# Benchmarking decay when the detuning is frozen within each sequence

Randomised benchmarking applies $m$ random Clifford gates to a spin, then one gate that inverts their product, and reads out the spin. If the detuning $x$ is constant within each sequence but Gaussian from sequence to sequence, with zero mean and variance $s^2$, the averaged signal is

$$F(m)=B+\frac{A}{\sqrt{1+2cs^2m}} .$$

Here $\exp(-cx^2)$ is the depolarising parameter at fixed detuning. The six problems below derive this law and apply it to a model Si/SiGe spin qubit.

**Conventions**

- $x$ is an angular frequency, measured from the drive frequency in the rotating frame.
- Each random Clifford is an ideal, instantaneous rotation followed by free precession for a time $\tau$. The error is therefore a rotation about $z$ by $\theta=x\tau$, the same after every gate.
- The inverting gate is ideal and has no precession window.
- The Cliffords are drawn uniformly and independently of each other and of $x$.
- Angle brackets denote the average over $x$.

## Problem 1. One error, averaged over the Cliffords

**Task.** Let $R$ be the $3\times3$ matrix by which the error rotates the Bloch vector. Find the average of $C^{T}RC$ over the 24 Clifford rotations $C$.

**Solution.** The Clifford rotations are the rotations that map a cube onto itself. Average in three steps.

1. Take the identity and the three half-turns $\mathrm{diag}(1,-1,-1)$, $\mathrm{diag}(-1,1,-1)$, $\mathrm{diag}(-1,-1,1)$. Each off-diagonal element of $R$ keeps its sign in two of the four terms and changes it in the other two, so it averages to zero. The diagonal elements are unchanged.
2. Average over the three cyclic permutations of the axes. Each diagonal element becomes $\mathrm{tr}R/3$.
3. These two steps cover 12 of the 24 rotations. The other 12 are the same set multiplied by one further rotation $h$. They give $h^{T}(\mathrm{tr}R/3)\,h=\mathrm{tr}R/3$ times the identity, the same result.

For a rotation by $\theta$, $\mathrm{tr}R=1+2\cos\theta$. The average multiplies the Bloch vector by the depolarising parameter

$$p(\theta)=\frac{1+2\cos\theta}{3}.$$

## Problem 2. A whole sequence at one detuning

**Task.** Show that the signal at fixed $x$ is $B+Ap^m$, and find $c$ for small $\theta$.

**Solution.** Write $D_j=C_j\cdots C_1$ for the product of the first $j$ gates. Then $C_j=D_jD_{j-1}^{-1}$ with $D_0=1$, and the inverting gate is $D_m^{-1}$. The full sequence is

$$D_m^{-1}R\,D_m\;D_{m-1}^{-1}R\,D_{m-1}\cdots D_1^{-1}R\,D_1 .$$

The $D_j$ are independent and uniform because the $C_j$ are. Each factor can therefore be averaged separately, and by Problem 1 each gives $p$. An initial Bloch vector $\mathbf r_0$ ends as $p^m\mathbf r_0$.

The readout probability is linear in the Bloch vector, $B+\boldsymbol\beta\cdot\mathbf r$. The signal is thus $B+Ap^m$ with $A=\boldsymbol\beta\cdot\mathbf r_0$. Preparation and readout are taken to be independent of $x$, so $A$ and $B$ are constants.

Expanding the logarithm gives

$$\ln p=-\frac{\theta^2}{3}-\frac{\theta^4}{36}-\dots$$

The leading term gives $p=\exp(-cx^2)$ with

$$c=\frac{\tau^2}{3}.$$

Problem 6 evaluates the effect of the quartic term.

## Problem 3. The average over detunings

**Task.** Average $p^m=\exp(-cmx^2)$ over the Gaussian distribution of $x$.

**Solution.** One value of $x$ acts throughout a sequence, so the power $m$ is taken before the average:

$$D(m)=\langle p^m\rangle=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{x^2}{2s^2}-cmx^2\right].$$

The exponent equals $-x^2(1+2cs^2m)/(2s^2)$. This is a Gaussian whose width is smaller than $s$ by the factor $\sqrt{1+2cs^2m}$, and its integral is smaller by the same factor. With $\kappa=2cs^2$,

$$D(m)=\frac{1}{\sqrt{1+\kappa m}},\qquad F(m)=B+A\,D(m).$$

For $\kappa m\gg1$ this becomes $D\simeq(\kappa m)^{-1/2}$, a power-law tail.

## Problem 4. How the curve differs from an exponential

**Task.** (a) Find the local decay rate per Clifford. (b) Find the lengths at which $D$ has fallen to one half and to one quarter. (c) Compare with a detuning that is drawn afresh for every gate.

**Solution.** (a) Treating $m$ as continuous,

$$\epsilon(m)=-\frac{d\ln D}{dm}=\frac{\kappa}{2(1+\kappa m)} .$$

An exponential has a constant rate. Here the rate starts at $\kappa/2$ and falls by the factor $1+\kappa m$. Sequences with large $|x|$ lose their signal first, so the signal that remains comes increasingly from sequences with small $|x|$.

(b) $D=1/2$ requires $1+\kappa m=4$, so $m=3/\kappa$. $D=1/4$ requires $1+\kappa m=16$, so $m=15/\kappa$. The second length is five times the first, whereas for an exponential it is twice the first.

(c) With a fresh $x$ for every gate, the average is taken before the power:

$$D_{\text{fresh}}(m)=\langle p\rangle^m=(1+\kappa)^{-m/2}.$$

This is an exponential. It agrees with $D$ at $m=1$. For integer $m\ge2$ the binomial expansion gives $(1+\kappa)^m>1+\kappa m$, hence $D_{\text{fresh}}<D$. The two curves have the same error distribution for a single gate, so their difference comes from the correlation between gates.

## Problem 5. From charge noise to the detuning spread

**Task.** An electron sits in a harmonic dot with in-plane mass $m_*$ and angular frequency $\omega_0$. A micromagnet adds a uniform gradient $b=\partial B_z/\partial\xi$ of the field component along the quantisation axis. Charge noise produces a Gaussian electric field $E$ along $\xi$ with one-sided spectral density $S_E(f)=K^2/f$ between $f_l$ and $f_h$. Find $s$.

**Solution.** The potential energy of the electron, whose charge is $-e$, is $\tfrac12m_*\omega_0^2\xi^2+eE\xi$. Its minimum lies at

$$\xi_0=-\frac{eE}{m_*\omega_0^2}.$$

The noise is taken to be slow compared with $\omega_0$, so the electron follows this minimum. The ground-state density is symmetric about $\xi_0$, and the mean field it samples shifts by $b\xi_0$. To first order in the gradient, and with transverse field components left out, the magnitude of the detuning is

$$|x|=\frac{g\mu_B|b|}{\hbar}\,|\xi_0| .$$

The variance of the electric field is the integral of its spectral density:

$$\langle E^2\rangle=\int_{f_l}^{f_h}\frac{K^2}{f}\,df=K^2\ln\frac{f_h}{f_l}.$$

The detuning is linear in $E$ and therefore also Gaussian, with

$$s=\frac{g\mu_B|b|}{\hbar}\,\frac{eK}{m_*\omega_0^2}\sqrt{\ln\frac{f_h}{f_l}} .$$

The same spread sets the decay of free precession, $\langle\cos xt\rangle=\exp(-s^2t^2/2)$. Its $1/e$ time is $T_2^*=\sqrt2/s$. Inserting this and $c=\tau^2/3$ into $\kappa=2cs^2$ gives

$$\kappa=\frac{2s^2\tau^2}{3}=\frac43\left(\frac{\tau}{T_2^*}\right)^2 .$$

## Problem 6. A model Si/SiGe spin qubit

**Task.** Predict the benchmarking signal up to $m=M$, with $M=$ 3000, for a model dot with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| orbital energy $\hbar\omega_0$ | 2 meV |
| in-plane mass $m_*/m_e$ | 0.2 |
| $g$ factor | 2 |
| field gradient $b$ | 0.1 mT/nm |
| electric noise amplitude $K$ | 10 V/m |
| lower band edge $f_l$ | 0.001 Hz |
| upper band edge $f_h$ | 10 Hz |
| precession window $\tau$ | 1 µs |
| signal amplitude $A$ | 0.4 |
| signal offset $B$ | 0.5 |

Noise above $f_h$, nuclear spins and all other gate errors are left out of the model.

**Solution.**

*Is the noise frozen?* The longest sequence lasts $M\tau=$ 3 ms. During it the fastest noise component in the band advances by a phase $2\pi f_hM\tau=$ 0.188 rad. The model treats every component as constant over this time.

*Spread.* The root-mean-square displacement of the dot is 2.89 pm. The gradient converts it into a frequency spread $s/2\pi=$ 8.09 kHz, which corresponds to $T_2^*=$ 27.8 µs.

*Decay constant.* Problem 5 gives $\kappa=$ 0.00172. The curve bends away from its initial slope on the scale $1/\kappa=$ 580 Cliffords, and $D$ reaches one half at $3/\kappa=$ 1740 Cliffords.

*Signal.* The last column uses the same $s$ but a fresh detuning for every gate, as in Problem 4(c).

| $m$ | $F$, frozen detuning | $F$, fresh detuning |
|---|---|---|
| 100 | 0.869 | 0.867 |
| 1000 | 0.742 | 0.669 |
| 3000 | 0.661 | 0.530 |

*Reading the slope.* At $m=M$ the local decay rate is smaller than the initial one by the factor $1+\kappa M=$ 6.17. An exponential matched to the local slope there would understate the initial decay rate by this factor. The slope on doubly logarithmic axes is

$$\frac{d\ln D}{d\ln m}=-\frac{\kappa m}{2(1+\kappa m)} .$$

At $m=M$ it equals −0.419, on its way to the limit $-1/2$.

The normalised signal $(F-B)/A$ is plotted on a logarithmic axis against $m$ for frozen and fresh detuning, with $\kappa=$ 0.00172 held fixed, together with the exponential that matches the frozen curve in value and slope at $m=M$. The fresh-detuning signal follows a straight line down to 0.0756 at $m=M$, while the frozen one flattens and is still at 0.403. The matched exponential is much less steep than the frozen curve at small $m$, which is how a fit to the tail understates the initial decay rate.

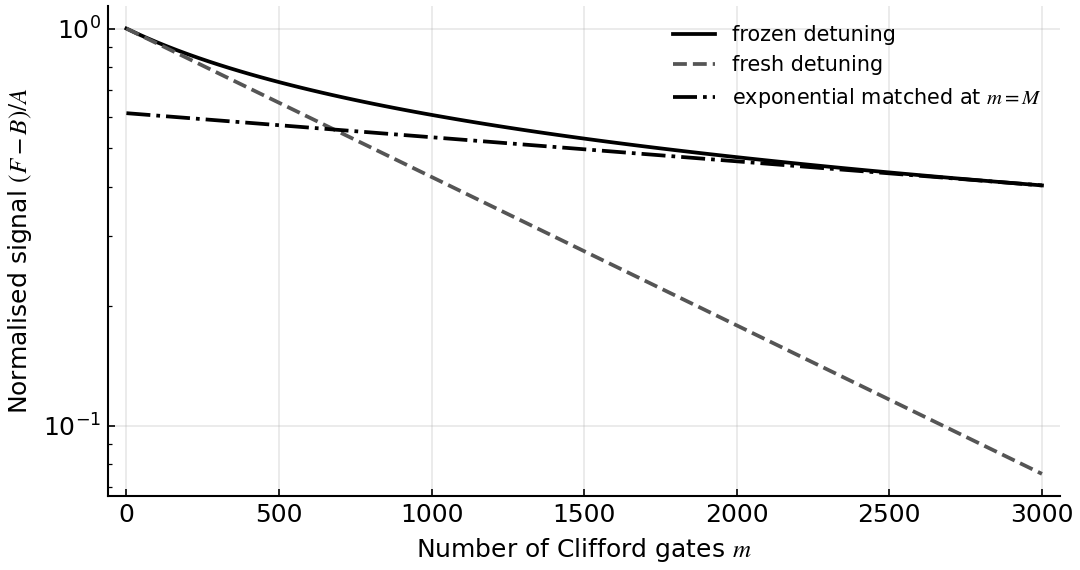

*Effect of the quartic term.* Problem 2 dropped $-m\theta^4/36$ from $\ln p^m$. Under the narrowed Gaussian of Problem 3, $\theta$ has variance $v=s^2\tau^2/(1+\kappa m)$ and $\langle\theta^4\rangle=3v^2$. To first order, the dropped term lowers $D$ by the relative amount

$$\frac{m}{36}\,3v^2=\frac{m\,v^2}{12}.$$

As a function of $m$ this is largest at $\kappa m=1$, where it equals $s^2\tau^2/32$. For this model the maximum is 8.08 × 10⁻⁵. Numerical averaging of the full $p(\theta)^m$ at $m=M$ gives a relative reduction of 4.39 × 10⁻⁵, and the first-order formula gives 4.39 × 10⁻⁵.

For this model qubit the averaged signal is therefore

$$F(m)=B+\frac{A}{\sqrt{1+\tfrac43(\tau/T_2^*)^2\,m}},$$

under the premises of a frozen, zero-mean Gaussian detuning and $s\tau\ll1$.